# How far does an overetch penetrate a digital GaAs/AlAs grade?

I want to etch GaAs in a plasma and stop in a graded layer. The grade is digital: it is a stack of GaAs and AlAs layers in periods of 20 nm, and the AlAs share of each period rises linearly with depth, from 0 at the top to 1 at 400 nm.

For the model I assume that GaAs etches at 3 nm/s and AlAs at 0.3 nm/s. I would like to describe the stack by a smooth local rate $R_0/(1+bgz)$, where $gz$ is the AlAs share at depth $z$.

- Where does this rate come from, and what is $b$?
- How does the depth grow with the overetch time?
- Where is the front after 60 s, and how much depth difference remains if another part of the wafer reaches the grade 3 s later?

---

## Answer

The penetration after overetch time $t$ is

$$
z(t)=\frac{\sqrt{1+2bgR_0t}-1}{bg},\qquad b=\frac{R_0}{R_A}-1 .
$$

It starts linearly in $t$ and bends towards a square root. The six problems below derive this from the layer rates, compare it with the discrete stack and put in your numbers.

**Conventions and premises.**

- Depth $z$ is measured downwards from the top of the grade, and $t$ runs from the moment the front arrives there.
- $x$ is the thickness fraction of AlAs, with $x=gz$ and $0\le x\le 1$, so $g$ is an inverse length.
- The front is flat and parallel to the layers. GaAs etches at the constant rate $R_0$ and AlAs at the constant rate $R_A<R_0$, with no delay at the interfaces.
- Layer thicknesses are treated as continuous quantities.

### Problem 1. The mean rate of one period

A period of thickness $p$ contains a thickness $(1-x)p$ of GaAs and $xp$ of AlAs. Find its mean etch rate. Is it the thickness-weighted mean of the two rates?

**Solution.** The front crosses the layers one after the other, so their etch times add:

$$
\Delta t=\frac{(1-x)p}{R_0}+\frac{xp}{R_A}
=\frac{p}{R_0}\left[1+\left(\frac{R_0}{R_A}-1\right)x\right].
$$

The mean rate is the thickness divided by this time:

$$
R(x)=\frac{p}{\Delta t}=\frac{R_0}{1+bx},\qquad b=\frac{R_0}{R_A}-1 .
$$

Thus $b$ is the selectivity $R_0/R_A$ minus one. The limits are right: $R(0)=R_0$ and $R(1)=R_A$.

The thickness-weighted mean $\bar R=(1-x)R_0+xR_A$ is a different quantity. Multiplying it by $1/R(x)$ gives

$$
\frac{\bar R}{R(x)}=1+x(1-x)\frac{(R_0-R_A)^2}{R_0R_A}.
$$

For $0<x<1$ the last term is positive, so $\bar R$ overestimates the speed of the front. Etch times must be averaged over thickness, not rates.

### Problem 2. From local rate to depth

Replace the stack by a smooth grade with $x=gz$ and the local rate of Problem 1. Find $z(t)$ for $z(0)=0$.

**Solution.** Write $\kappa=bg$, which is positive because $R_A<R_0$. The front obeys

$$
\frac{dz}{dt}=\frac{R_0}{1+\kappa z}.
$$

Separating the variables and integrating from the top of the grade gives

$$
\int_0^z(1+\kappa z')\,dz'=R_0t
\quad\Longrightarrow\quad
z+\frac{\kappa z^2}{2}=R_0t .
$$

This is also the time needed to reach a chosen depth:

$$
T(z)=\frac{1}{R_0}\left(z+\frac{\kappa z^2}{2}\right).
$$

The quadratic equation has the roots $z=(-1\pm s)/\kappa$ with

$$
s=\sqrt{1+2\kappa R_0t}.
$$

The lower sign gives a negative depth. The upper sign satisfies $z(0)=0$, so

$$
z(t)=\frac{s-1}{\kappa}=\frac{\sqrt{1+2bgR_0t}-1}{bg}.
$$

It follows that $s=1+\kappa z$, and the front speed is $R_0/s$. The quantity $s$ is therefore the factor by which the grade has slowed the front.

The grade ends at $z=L$ with $gL=1$. The solution holds up to the time

$$
T(L)=\frac{L}{R_0}\left(1+\frac b2\right)
=\frac L2\left(\frac1{R_0}+\frac1{R_A}\right).
$$

The second form is the time to etch a thickness $L/2$ of each material, as it must be for a share that rises linearly from 0 to 1.

### Problem 3. From linear to square-root growth

Find the early and late forms of $z(t)$, and a measure of how far the change between them has gone.

**Solution.** For $\kappa R_0t\ll1$, expand the square root to second order:

$$
z=R_0t-\frac{\kappa R_0^2t^2}{2}+\dots
$$

The first term is the depth in plain GaAs. The second is the first effect of the aluminium.

For $\kappa R_0t\gg1$, use

$$
s-\sqrt{2\kappa R_0t}=\frac{1}{s+\sqrt{2\kappa R_0t}}\longrightarrow0 ,
$$

which gives

$$
z\simeq\sqrt{\frac{2R_0t}{\kappa}}-\frac1\kappa .
$$

The late curve is a square root shifted upwards in the stack by the length $1/\kappa$.

A local exponent describes the range between the two forms. If $z$ varies locally as $t^{\nu}$, then $\nu=d\ln z/d\ln t$. With $dz/dt=R_0/s$ and $t/z=(s+1)/(2R_0)$,

$$
\nu=\frac tz\frac{dz}{dt}=\frac12\left(1+\frac1s\right).
$$

The exponent falls steadily from 1 towards 1/2 as $s$ grows. Halfway, at $\nu=3/4$, we have $s=2$. There

$$
z=\frac1\kappa,\qquad t=\frac{3}{2\kappa R_0},
$$

and the front moves at half its initial speed.

A grade that ends at $x=1$ cuts this change short. At its bottom $s=1+b$, hence

$$
\nu(L)=\frac{b+2}{2(b+1)} ,
$$

which is greater than 1/2 for every finite selectivity.

### Problem 4. The discrete stack

Now restore the layers. Period number $n=1,2,\dots$ has the AlAs share of the linear grade at its midpoint, $x_n=gp(n-\tfrac12)$, and its GaAs layer lies on top. The grade contains a whole number of periods. How far can the front in the stack be from the smooth solution?

**Solution.** By Problem 1, period $j$ takes the time $p(1+bx_j)/R_0$. The time to finish $n$ periods is

$$
T_n=\frac p{R_0}\sum_{j=1}^{n}\left[1+\kappa p\left(j-\tfrac12\right)\right].
$$

Since $\sum_{j=1}^n(j-\tfrac12)=n^2/2$,

$$
T_n=\frac1{R_0}\left[np+\frac{\kappa(np)^2}{2}\right]=T(np).
$$

The stack and the smooth grade therefore agree at every period boundary, whatever the period. Between two boundaries both fronts are inside the same period, so their depths differ by at most $p$.

The sign of the difference follows from the layer order. Let $T_s(z)$ be the time at which the front in the stack reaches depth $z$. The difference $T-T_s$ vanishes at the top of each period. Inside the GaAs layer its slope is

$$
\frac{1+\kappa z}{R_0}-\frac1{R_0}=\frac{\kappa z}{R_0}\ge0 ,
$$

and inside the AlAs layer it is

$$
\frac{1+\kappa z}{R_0}-\frac1{R_A}=-\frac{b(1-gz)}{R_0}\le0 .
$$

The difference rises from zero and then returns to zero at the bottom of the period, so $T\ge T_s$ throughout. With GaAs on top in each period, the front in the stack is level with the smooth solution or ahead of it.

### Problem 5. Your grade, averaged

Use the assumed rates, $L=$ 400 nm and $p=$ 20 nm. Find the scales of the problem and the smooth penetration after 10 s, 60 s and 240 s.

**Solution.** The rates give $b=$ 9.0. With $g=1/L$, $\kappa=$ 0.0225 per nm, so the length scale is $1/\kappa=$ 44.4 nm. The exponent reaches 3/4 at this depth, after 22.2 s.

Problem 2 then gives:

| Overetch time (s) | Depth (nm) | AlAs share at front | Front speed (nm/s) | Exponent $\nu$ |
|---:|---:|---:|---:|---:|
| 10 | 23.7 | 0.0592 | 1.96 | 0.826 |
| 60 | 89.6 | 0.224 | 0.994 | 0.666 |
| 240 | 212 | 0.531 | 0.519 | 0.587 |

In 60 s the front would advance 180 nm in plain GaAs. The averaged grade holds it to 89.6 nm.

The whole grade lasts $T(L)=$ 733 s, and the exponent at its bottom is 0.550. All three times in the table lie within this range.

The overetch time $t$ runs along the horizontal axis of the plot, where the curve is the smooth depth and the points are the calculated arrivals of the front at the layer boundaries of the stack, for $R_0=$ 3 nm/s, $R_A=$ 0.3 nm/s, $L=$ 400 nm and $p=$ 20 nm. The points at the bottoms of the AlAs layers, where the periods end, lie on the curve, while those at the bottoms of the GaAs layers lie above it. Between neighbouring points the front in the stack moves at the constant rate of the layer it is in.

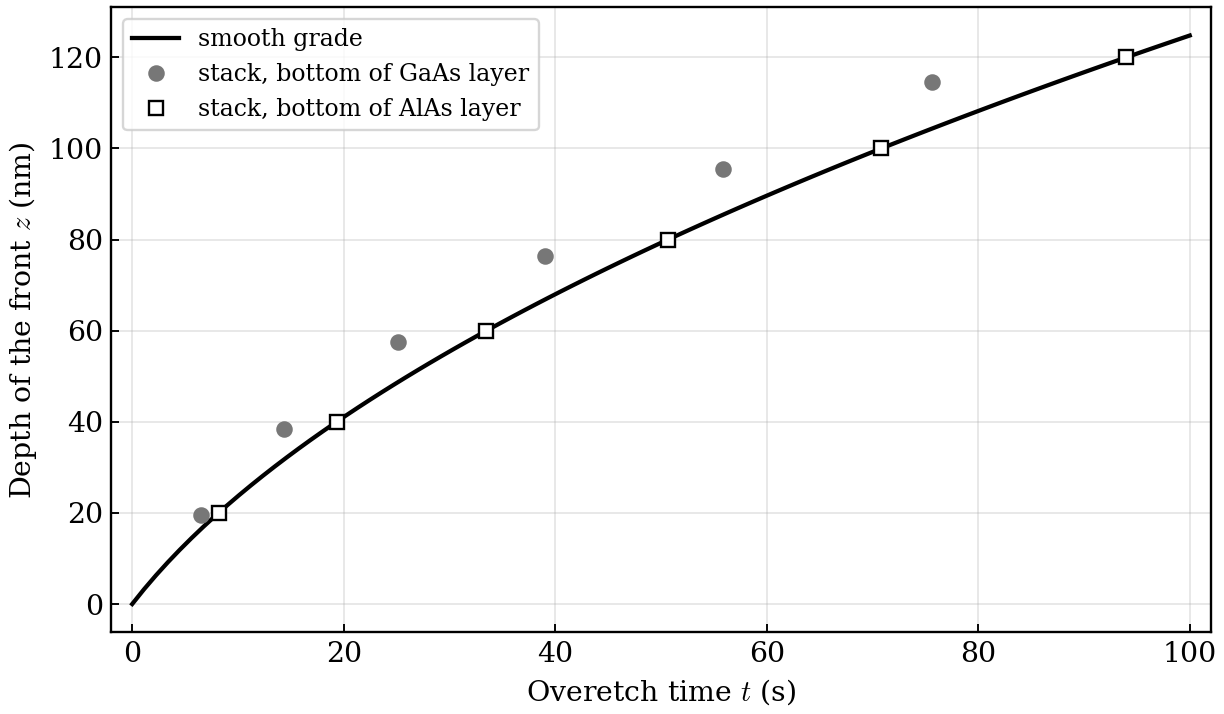

### Problem 6. Your stack, layer by layer

Find the layer that contains the front after 60 s. Then compare this place with one that reached the grade 3 s later.

**Solution.** The smooth depth of 89.6 nm lies below 4 complete periods. By Problem 4, the front in the stack is in the same period.

1. Finishing those 4 periods takes 50.7 s.
2. The next period has $x=$ 0.225. It consists of 15.5 nm of GaAs above 4.50 nm of AlAs.
3. Its GaAs layer takes a further 5.17 s.
4. The remaining 4.17 s are spent in AlAs, where the front advances 1.25 nm.

The front is therefore at **96.75 nm**, inside an AlAs layer. It is 7.12 nm ahead of the smooth value, which agrees with the sign and the bound found in Problem 4. The period is finished at 70.8 s.

**The late place.** Let its delay be $\delta$, so its overetch time is $t-\delta$. Denote the two slowing factors by $s_1$ at $t$ and $s_2$ at $t-\delta$. From $s_1^2-s_2^2=2\kappa R_0\delta$, the smooth grade leaves the depth difference

$$
\Delta z=\frac{s_1-s_2}{\kappa}=\frac{2R_0\delta}{s_1+s_2}.
$$

In plain GaAs the difference would be $R_0\delta=$ 9 nm. The smooth grade reduces it to 3.02 nm.

In the stack, the late front has also passed the GaAs layer of the same period. Both fronts are in one AlAs layer, so their separation is

$$
\Delta z_{\text{stack}}=R_A\delta ,
$$

which is **0.900 nm**. Had both fronts been in one GaAs layer, the separation would have been $R_0\delta$.

For your model, the smooth formula therefore gives the depth to within one period, and exactly at the period boundaries. A depth difference smaller than a period has to be calculated from the layers in which the two fronts lie.